INDIUM THRESHOLD FOR DOTS UNDER SURFACE SEGREGATION

Statement

An indium-free surface is overgrown with layers of nominal indium fraction x₀. In each layer a fraction r of the indium at the surface floats up to the next layer. After n layers the floating amount is

sₙ = x₀ r (1 − rⁿ)/(1 − r).

If dots appear once the floating amount reaches a critical value S_c, they appear if and only if

x₀ > x_t, where x_t = S_c (1 − r)/r.

Above this threshold the critical amount is reached at

n_c = ln[1 − S_c (1 − r)/(x₀ r)] / ln r,

and the first whole layer that meets the criterion is N = ⌈n_c⌉, the smallest whole number not below n_c.

For a model layer of nominal composition In0.25Ga0.75As on GaAs, with an assumed segregated fraction r = 0.85 and an assumed critical amount S_c = 1.3, the threshold fraction is 0.229 and dots appear at layer 16.

Premises and conventions

One layer is a growth step that delivers one group-III atom per surface site, a fraction x₀ of them indium, with 0 < x₀ ≤ 1. Amounts of indium are counted in atoms per surface site. The floating amount can exceed 1, since it counts atoms and not the occupancy of a single plane.

The fraction r is constant, with 0 < r < 1. No indium desorbs, and indium once buried stays buried. The floating amount sₙ is taken at the end of step n, after the indium has divided into a floating and a buried part. The start is s₀ = 0. The critical amount S_c is positive and constant, and the criterion for dots is sₙ ≥ S_c.

Problem 1. The balance of one layer

Show that the floating amount obeys sₙ = r (sₙ₋₁ + x₀), and that step n buries the amount bₙ = (1 − r)(sₙ₋₁ + x₀).

Solution. At the start of step n the surface carries the floating indium sₙ₋₁ left by the step before. The vapour adds x₀. Without desorption, the indium available in this step is

tₙ = sₙ₋₁ + x₀.

By the definition of r, the part r tₙ floats up and the part (1 − r) tₙ stays behind. These parts are sₙ and bₙ, which proves both relations. Their sum gives the indium balance

sₙ + bₙ = sₙ₋₁ + x₀.

The two ways of counting surface indium, before and after the division, are linked by sₙ = r tₙ. A critical value T_c stated for the amount before the division therefore enters the formulas of this entry as S_c = r T_c.

Problem 2. The floating amount after n layers

Show that sₙ = x₀ r (1 − rⁿ)/(1 − r), and that the floating amount grows with every layer.

Solution. Repeated use of the balance from s₀ = 0 gives

s₁ = x₀ r,
s₂ = x₀ (r + r²),
s₃ = x₀ (r + r² + r³).

Suppose that sₙ₋₁ = x₀ (r + r² + … + rⁿ⁻¹). Then

sₙ = r sₙ₋₁ + r x₀ = x₀ (r² + … + rⁿ) + x₀ r = x₀ (r + r² + … + rⁿ).

By induction this form holds for every n ≥ 1. Each term has a direct meaning: x₀ rᵏ is the indium that was delivered k steps ago, counting the present step as the first, and has floated up k times.

To sum the series, write G = r + r² + … + rⁿ. Then

G − rG = r − rⁿ⁺¹ = r (1 − rⁿ),

so G = r (1 − rⁿ)/(1 − r), which proves the closed form.

The difference between successive amounts is

sₙ − sₙ₋₁ = x₀ rⁿ > 0.

The floating amount therefore rises with every layer, and each rise is smaller than the one before by the factor r.

Problem 3. The indium left behind

Show that step n buries bₙ = x₀ (1 − rⁿ), and that the total buried in n steps is n x₀ − sₙ.

Solution. From Problem 1, bₙ = (1 − r) tₙ and tₙ = sₙ/r. With the closed form of sₙ,

bₙ = (1 − r) · x₀ (1 − rⁿ)/(1 − r) = x₀ (1 − rⁿ).

The first step buries x₀ (1 − r). Later steps bury more, and bₙ tends to x₀ because rⁿ tends to zero. The shortfall x₀ − bₙ = x₀ rⁿ equals the rise of the floating amount in the same step, as found in Problem 2.

Summing the balance sₖ + bₖ = sₖ₋₁ + x₀ over k = 1 to n cancels the intermediate floating amounts. With s₀ = 0 there remains

b₁ + b₂ + … + bₙ = n x₀ − sₙ.

The floating amount is thus the indium delivered so far minus the indium buried so far.

Problem 4. The plateau and the threshold

Show that the floating amount approaches s_∞ = x₀ r/(1 − r) without reaching it, and that dots appear if and only if x₀ > S_c (1 − r)/r. Express the same condition as a bound on r at fixed x₀.

Solution. Since 0 < r < 1, rⁿ tends to zero as n grows, and the closed form tends to

s_∞ = x₀ r/(1 − r).

The distance to this plateau is s_∞ − sₙ = s_∞ rⁿ, which is positive for every finite n. Hence sₙ < s_∞ throughout.

If s_∞ ≤ S_c, then sₙ < S_c for every n, and no thickness produces dots. If s_∞ > S_c, the amounts sₙ come closer to s_∞ than the gap s_∞ − S_c after enough layers, so the criterion is met. Dots therefore appear if and only if s_∞ > S_c, that is,

x₀ r/(1 − r) > S_c, or x₀ > x_t = S_c (1 − r)/r.

The inequality is strict: at x₀ = x_t the plateau equals S_c, and the floating amount stays below it.

At fixed x₀ the condition reads x₀ r > S_c − S_c r, which gives

r > r_t = S_c/(S_c + x₀).

A layer can thus fail to form dots because it contains too little indium or because too small a fraction of its indium floats. At x₀ = 1, the largest possible fraction, the bound becomes r > S_c/(1 + S_c). Below that value of r no nominal composition meets the criterion.

Problem 5. The layer at which dots appear

For x₀ > x_t, show that the criterion is met exactly for the whole numbers n ≥ n_c, with n_c = ln(1 − x_t/x₀)/ln r.

Solution. Divide sₙ ≥ S_c by the positive plateau s_∞. Since sₙ/s_∞ = 1 − rⁿ and S_c/s_∞ = x_t/x₀, the criterion becomes

1 − rⁿ ≥ x_t/x₀, or rⁿ ≤ 1 − x_t/x₀.

The right side lies between 0 and 1 because x₀ > x_t > 0, so its logarithm exists and is negative. Taking logarithms gives

n ln r ≤ ln(1 − x_t/x₀).

Division by ln r, which is negative, reverses the inequality:

n ≥ ln(1 − x_t/x₀)/ln r = n_c.

Insertion of x_t = S_c (1 − r)/r turns this into the form given in the Statement. As a quotient of two negative numbers, n_c is positive. The first layer that meets the criterion is N = ⌈n_c⌉.

Problem 6. Behaviour near the threshold

(a) Write x₀ = x_t (1 + δ) with δ > 0, and find how n_c changes when the relative excess δ is halved. (b) Find the range of x₀ for which dots first appear at a chosen layer n ≥ 2.

Solution. (a) With this notation 1 − x_t/x₀ = δ/(1 + δ), so

n_c = ln[(1 + δ)/δ] / ln(1/r).

Replacing δ by δ/2 changes (1 + δ)/δ into (2 + δ)/δ. The added number of layers is

Δn_c = ln[(2 + δ)/(1 + δ)] / ln(1/r).

As δ tends to zero, this increment tends to ln 2/ln(1/r). Each further halving of a small excess thus costs nearly the same number of layers, and n_c grows without bound as the threshold is approached from above.

(b) The criterion sₙ ≥ S_c is equivalent to x₀ ≥ Xₙ, where

Xₙ = x_t/(1 − rⁿ).

Because sₙ rises with n, layer n is the first to meet the criterion when sₙ ≥ S_c and sₙ₋₁ < S_c. These two conditions give

Xₙ ≤ x₀ < Xₙ₋₁.

The width of this window is

Xₙ₋₁ − Xₙ = x_t rⁿ⁻¹ (1 − r) / [(1 − rⁿ⁻¹)(1 − rⁿ)].

With growing n the numerator falls and the denominator rises, so the windows become narrower towards the threshold. The part of a window above x₀ = 1 is excluded by the definition of x₀.

Problem 7. In0.25Ga0.75As on GaAs near the dot threshold

A model layer with x₀ = 0.25 is grown on indium-free GaAs at a given rate of 0.5 layers per second. The assumed parameters are r = 0.85 and S_c = 1.3. Find (a) whether dots appear, (b) the layer and time at which they appear, (c) where the delivered indium is at that moment, and (d) the effect of small changes in x₀ and r.

Solution. (a) The plateau of the floating amount is s_∞ = 1.42, which exceeds S_c. The threshold fraction is

x_t = 1.3 × (1 − 0.85)/0.85 = 0.229.

The nominal fraction lies above it by 0.0206, a relative excess of δ = 0.0897. Dots appear in the model.

(b) The layer formula gives

n_c = ln(1 − 0.22941/0.25) / ln 0.85 = 15.4,

so the first whole layer that meets the criterion is N = 16. Its growth ends 32 s after the start. The floating and buried amounts develop as follows.

Layer n | floating sₙ | buried in this step bₙ
1 | 0.212 | 0.0375
5 | 0.788 | 0.139
10 | 1.14 | 0.201
15 | 1.293 | 0.228
16 | 1.311 | 0.231

The last two rows lie on either side of S_c = 1.3, as required.

(c) By the end of layer 16 the vapour has delivered 4 indium atoms per site. Of these, 1.31 float and 2.69 are buried. The amount that triggers the dots is thus smaller than the amount delivered, and the balance of Problem 3 accounts for the difference.

(d) Problem 6 gives the range of nominal fractions for which dots first appear at layer 16:

0.2478 ≤ x₀ < 0.2514.

Consider a given composition offset of 0.01 in either direction. At x₀ = 0.24 the result is n_c = 19.2, and dots appear at layer 20. At x₀ = 0.26 the result is n_c = 13.2, and dots appear at layer 14. The downward offset delays the dots by more than the upward offset advances them. At a given x₀ = 0.22 the plateau is 1.25, below S_c, and no number of layers produces dots.

Nominal fractions above and below the threshold, x₀ = 0.25 and x₀ = 0.22, are compared in the figure by their floating amounts sₙ, drawn as continuous curves in n for r = 0.85. The two curves rise in a similar way at first, but only the one for x₀ = 0.25 crosses S_c = 1.3, while the other levels off just below it.

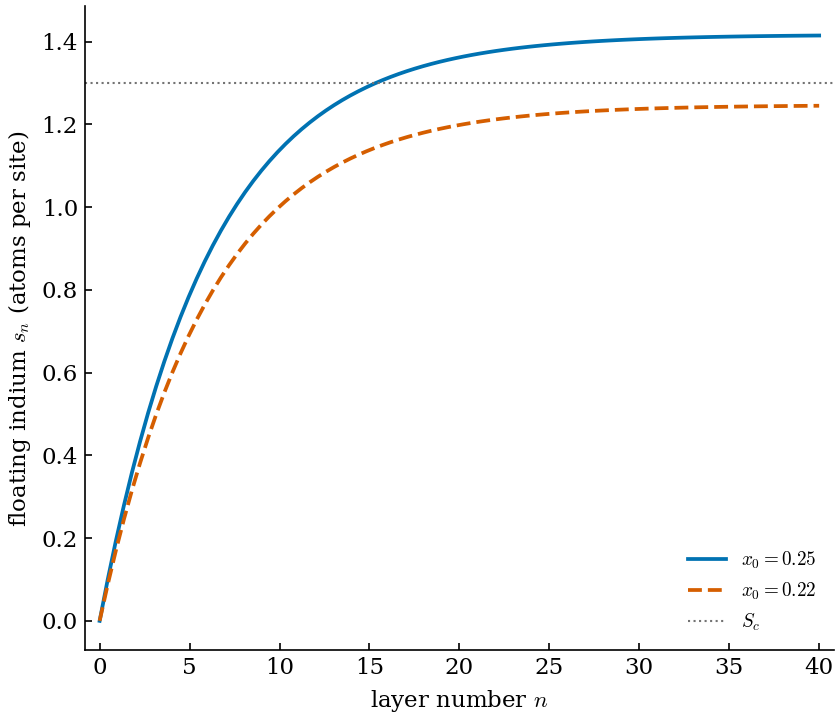

Halving the relative excess δ, which means lowering x₀ to 0.240, adds 4.01 to n_c.

At fixed x₀ = 0.25 the bound on the segregated fraction is r_t = 0.839. The assumed r = 0.85 lies above it. With an assumed comparison value r = 0.83 the plateau falls to 1.22, below S_c, and the same nominal layer forms no dots.

These numbers belong to the model with the stated r and S_c. Within it, dots on In0.25Ga0.75As require x₀ > 0.229 and appear at layer 16.